# Pressure decay of a vessel with a viscous leak

**Student:** I have an enclosure filled with SF₆, pressurised above ambient and then shut off. It leaks through a fine channel. A leak is driven by a pressure difference, so I would write $dp/dt\propto-(p-p_a)$ and get an exponential. Why do you want squares of pressures?

**Lecturer:** Because the gas expands on its way out. Let us fix the premises first.

1. The vessel has a rigid volume $V$, and its gas is ideal, uniform and at a constant temperature $T$. The gas in the channel has the same $T$.
2. The channel is a straight capillary of circular cross-section with radius $a$ and length $L$. It contains pure SF₆ of constant viscosity $\eta$, and no air diffuses in against the flow.
3. The flow is viscous: a continuum without slip at the wall, laminar and fully developed, with inertia neglected.
4. At each instant the flow is the steady flow for the current vessel pressure $p(t)$. Gas stored in the capillary is neglected.
5. The outlet is at the constant ambient pressure $p_a>0$, and the vessel starts at $p(0)=p_0>p_a$.

All pressures are absolute.

**Student:** Fine. Where do the squares come from?

**Lecturer:** Let $x$ run along the capillary from the vessel to the outlet, and call the local pressure $P(x)$. Under premise 3 the velocity at distance $r$ from the axis is

$$u(r)=\frac{a^2-r^2}{4\eta}\left(-\frac{dP}{dx}\right).$$

Integrating over the cross-section gives the local volume flow:

$$Q(x)=\int_0^a u(r)\,2\pi r\,dr=\frac{\pi a^4}{8\eta}\left(-\frac{dP}{dx}\right).$$

**Student:** And that volume flow is the same all along the capillary, so the pressure falls linearly.

**Lecturer:** It would be for an incompressible fluid. Here the conserved quantity is the number of molecules per unit time, $\Phi$. An ideal gas carries $P/(k_BT)$ molecules per unit volume, so

$$\Phi=\frac{P\,Q}{k_BT}=-\frac{\pi a^4}{8\eta k_BT}\,P\frac{dP}{dx}.$$

In steady flow $\Phi$ does not depend on $x$. Integrate both sides from $x=0$, where $P=p$, to $x=L$, where $P=p_a$:

$$\Phi L=\frac{\pi a^4}{8\eta k_BT}\int_{p_a}^{p}P\,dP=\frac{\pi a^4}{16\eta k_BT}\left(p^2-p_a^2\right).$$

The integral of $P\,dP$ supplies the squares and turns the 8 into 16. Along the capillary it is $P^2$ that falls linearly, not $P$.

**Student:** So my pressure difference has vanished?

**Lecturer:** It is still there as a factor: $p^2-p_a^2=(p-p_a)(p+p_a)$. The first factor drives the flow. The second is twice the mean of the two end pressures, and it accounts for the density of the gas being driven.

## The rate equation

**Lecturer:** The vessel holds $N=pV/(k_BT)$ molecules and loses $\Phi$ per unit time. With $V$ and $T$ constant,

$$\frac{V}{k_BT}\frac{dp}{dt}=-\Phi .$$

Insert $\Phi$ and cancel $k_BT$:

$$\frac{dp}{dt}=-k\left(p^2-p_a^2\right),\qquad k=\frac{\pi a^4}{16\,\eta L V}.$$

The constant $k$ has the unit of an inverse pressure times an inverse time.

**Student:** SF₆ is a heavy molecule. Shouldn't its mass slow the leak?

**Lecturer:** Look at $k$: the mass does not occur in it. At fixed geometry, the gas enters through $\eta$ alone. The mass matters when you ask how many grams have left, and when you check that inertia may be neglected. We shall do both.

## Solving it

**Lecturer:** Measure pressure in units of $p_a$ and time in units of $1/(kp_a)$:

$$y=\frac{p}{p_a},\qquad s=kp_at,\qquad y_0=\frac{p_0}{p_a}>1.$$

Since $dp/dt=kp_a^2\,dy/ds$, the equation becomes

$$\frac{dy}{ds}=-(y^2-1).$$

**Student:** Now you will divide by $y^2-1$. What if the vessel reaches ambient pressure after a while? Then you have divided by zero.

**Lecturer:** It does not reach it in finite time. The right-hand side is a polynomial in $y$, so the Picard–Lindelöf theorem applies: two different solutions cannot meet. The constant $y=1$ is a solution. Ours starts above it and therefore stays above it. There $dy/ds<0$, so $y$ falls and remains between 1 and $y_0$. Being bounded, the solution exists for all $s\ge0$, and the division is allowed.

Separate the variables and split the fraction:

$$\frac{1}{y^2-1}=\frac12\left(\frac1{y-1}-\frac1{y+1}\right).$$

Integrating from the start to time $s$ gives

$$\frac12\ln\frac{y-1}{y+1}-\frac12\ln\frac{y_0-1}{y_0+1}=-s.$$

**Student:** My table of integrals gives an artanh for this kind of integrand. Then the answer should be a tanh.

**Lecturer:** The functions artanh and arcoth have the same derivative, $1/(1-y^2)$, but on different real domains. The real artanh needs $|y|<1$, whereas we have $y>1$. The function that fits is

$$\operatorname{arcoth}y=\frac12\ln\frac{y+1}{y-1}\qquad(y>1).$$

With it, the integrated equation reads $-\operatorname{arcoth}y+\operatorname{arcoth}y_0=-s$, or

$$\operatorname{arcoth}y=s+\operatorname{arcoth}y_0 .$$

Take the coth of both sides and restore the units:

$$\boxed{\,p(t)=p_a\coth\!\left[kp_at+\operatorname{arcoth}\frac{p_0}{p_a}\right]\,}$$

**Student:** A plus sign in front of the time, for a pressure that falls?

**Lecturer:** For positive arguments coth is a decreasing function, so a growing argument means a falling pressure. Check it by differentiation. Write $\theta$ for the bracket. Then

$$\frac{dp}{dt}=-\frac{kp_a^2}{\sinh^2\theta}=-kp_a^2\left(\coth^2\theta-1\right)=-k\left(p^2-p_a^2\right).$$

At $t=0$ the coth undoes the arcoth and leaves $p_0$. Both the equation and the initial condition are satisfied.

## Where the exponential comes back

**Student:** Near ambient pressure my exponential should still work.

**Lecturer:** It does, with a definite rate and a definite amplitude. Exponentiate the logarithmic form of the solution and define

$$q(t)=\frac{p-p_a}{p+p_a}=\frac{p_0-p_a}{p_0+p_a}\,e^{-2kp_at}.$$

So this particular ratio decays exponentially from the very start. Solving for the excess pressure gives

$$p-p_a=\frac{2p_a\,q}{1-q}.$$

As $t\to\infty$, $q\to0$ and the denominator tends to 1. Hence

$$p-p_a\;\sim\;2p_a\,\frac{p_0-p_a}{p_0+p_a}\,e^{-2kp_at}.$$

The late decay rate is $2kp_a$.

**Student:** Then I can take the initial excess $p_0-p_a$ and let it decay at the rate $2kp_a$.

**Lecturer:** That gets the rate right and the amplitude wrong. The correct amplitude is $p_0-p_a$ times $2p_a/(p_0+p_a)$, a factor below 1. The reason lies in the early decay. Divide the rate equation by the excess:

$$-\frac{d}{dt}\ln(p-p_a)=k(p+p_a).$$

The relative decay rate starts at $k(p_0+p_a)$ and falls towards $2kp_a$. It exceeds $2kp_a$ at every finite time, so for $t>0$ your curve lies above the solution.

**Student:** And how close is the late exponential with the correct amplitude?

**Lecturer:** It equals $2p_aq$, while the full excess is $2p_aq/(1-q)$. The relative shortfall is therefore exactly $q=(p-p_a)/(p+p_a)$. You can read it off from the current pressure.

## The time to a chosen pressure

**Lecturer:** For a test you often want the inverse relation. Let $t_1$ be the time at which the pressure has fallen to $p_1$, with $p_a<p_1<p_0$. From the arcoth form,

$$t_1=\frac{1}{kp_a}\left[\operatorname{arcoth}\frac{p_1}{p_a}-\operatorname{arcoth}\frac{p_0}{p_a}\right]
=\frac{1}{2kp_a}\ln\frac{(p_1+p_a)(p_0-p_a)}{(p_1-p_a)(p_0+p_a)}.$$

Your shortcut would give $t_{\rm exp}=\ln[(p_0-p_a)/(p_1-p_a)]/(2kp_a)$. Subtracting,

$$t_{\rm exp}-t_1=\frac{1}{2kp_a}\ln\frac{p_0+p_a}{p_1+p_a}>0,$$

so the shortcut predicts too long a time.

## The SF₆ enclosure

**Student:** Let me have numbers. My enclosure starts at 1.5 bar. Does it matter whether that is gauge or absolute?

**Lecturer:** It does, because a difference of squares changes when you shift both pressures by the same amount. We take 1.5 bar absolute, with ambient at 1.0 bar. The volume is 2000 cm³ and the temperature 300 K. For the model leak we assume a capillary radius of 0.01 mm, a length of 10 mm and a gas viscosity of 15 µPa s. The results belong to this model leak.

The leak constant and the late decay rate are

- $k=\pi a^4/(16\eta LV)=$ 6.54 × 10⁻¹² Pa⁻¹ s⁻¹,
- $2kp_a=$ 1.31 × 10⁻⁶ s⁻¹, which corresponds to a time constant of 8.84 days.

The boxed formula and your shortcut give these absolute pressures:

| Time (days) | Solution (bar) | Shortcut from $p_0$ (bar) |
|---|---|---|
| 5 | 1.256 | 1.284 |
| 10 | 1.138 | 1.161 |
| 20 | 1.043 | 1.052 |

**Student:** When is it down to 1.1 bar?

**Lecturer:** After $t_1=$ 12.7 days. The shortcut says 14.2 days. At that pressure the late exponential with the correct amplitude falls short of the true excess by a fraction $q=$ 0.0476.

**Student:** And how much SF₆ has escaped by then?

**Lecturer:** Now the molecular mass $m=$ 146.06 amu enters. The loss is

$$\Delta M=\frac{mV(p_0-p_1)}{k_BT},$$

which is 4.68 g.

**Student:** You also promised to check the inertia of this heavy gas.

**Lecturer:** Apply the momentum balance to the gas in the capillary. The pressure force per unit area, $p-p_a$, supplies wall friction and the increase in momentum flux from inlet to outlet. The inlet flux is positive, so the increase is smaller than the outlet flux. For the parabolic profile that flux, per unit area, is $\frac43G^2/\rho_a$, where $G=m\Phi/(\pi a^2)$ is the mean mass flux and $\rho_a=mp_a/(k_BT)$ is the outlet density. Insert $\Phi$ and divide by $p-p_a$:

$$\Lambda(p)=\frac{4m}{3k_BTp_a}\left(\frac{a^2}{16\eta L}\right)^2(p-p_a)(p+p_a)^2 .$$

This ratio grows with $p$, so its largest value during the test is the initial one, $\Lambda(p_0)=$ 0.0042. It is below one percent. In this model the momentum increase therefore takes less than one percent of the pressure force throughout the decay, which is consistent with neglecting inertia in premise 3.

**Student:** So for this leak I use the coth from the start, and read $2kp_a$ from the late slope of $\ln(p-p_a)$.

**Lecturer:** Yes. And from that slope and the known $p_a$ you obtain $k$ without knowing the capillary's radius or length.

The plot below shows the excess pressure $p-p_a$ of your enclosure on a logarithmic scale, with $p_0=$ 1.5 bar, $p_a=$ 1.0 bar and $k=$ 6.54 × 10⁻¹² Pa⁻¹ s⁻¹ held fixed. The solution starts together with your shortcut, falls more steeply at first, and then approaches the late exponential with the correct amplitude from above. The two exponentials are parallel straight lines with the late decay rate $2kp_a$, so the shortcut ends up with the right slope but too high an excess.

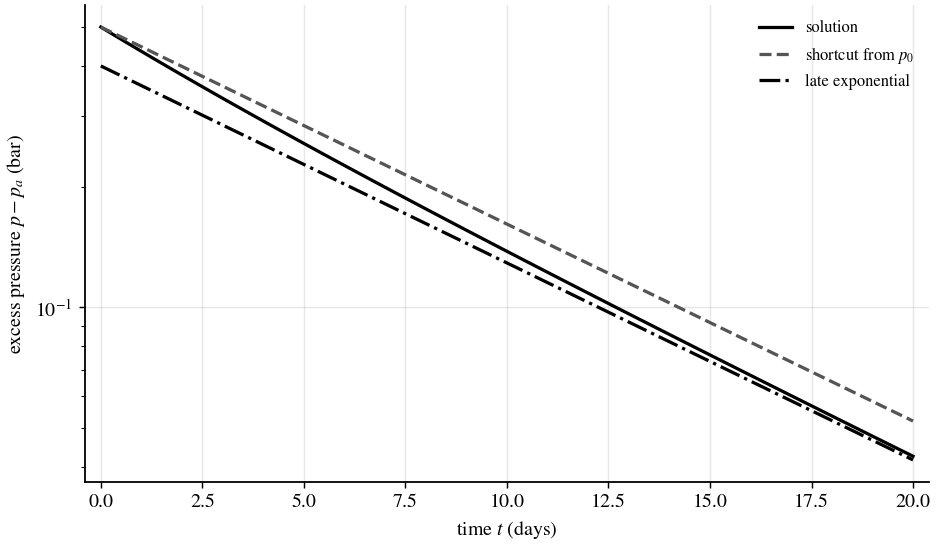

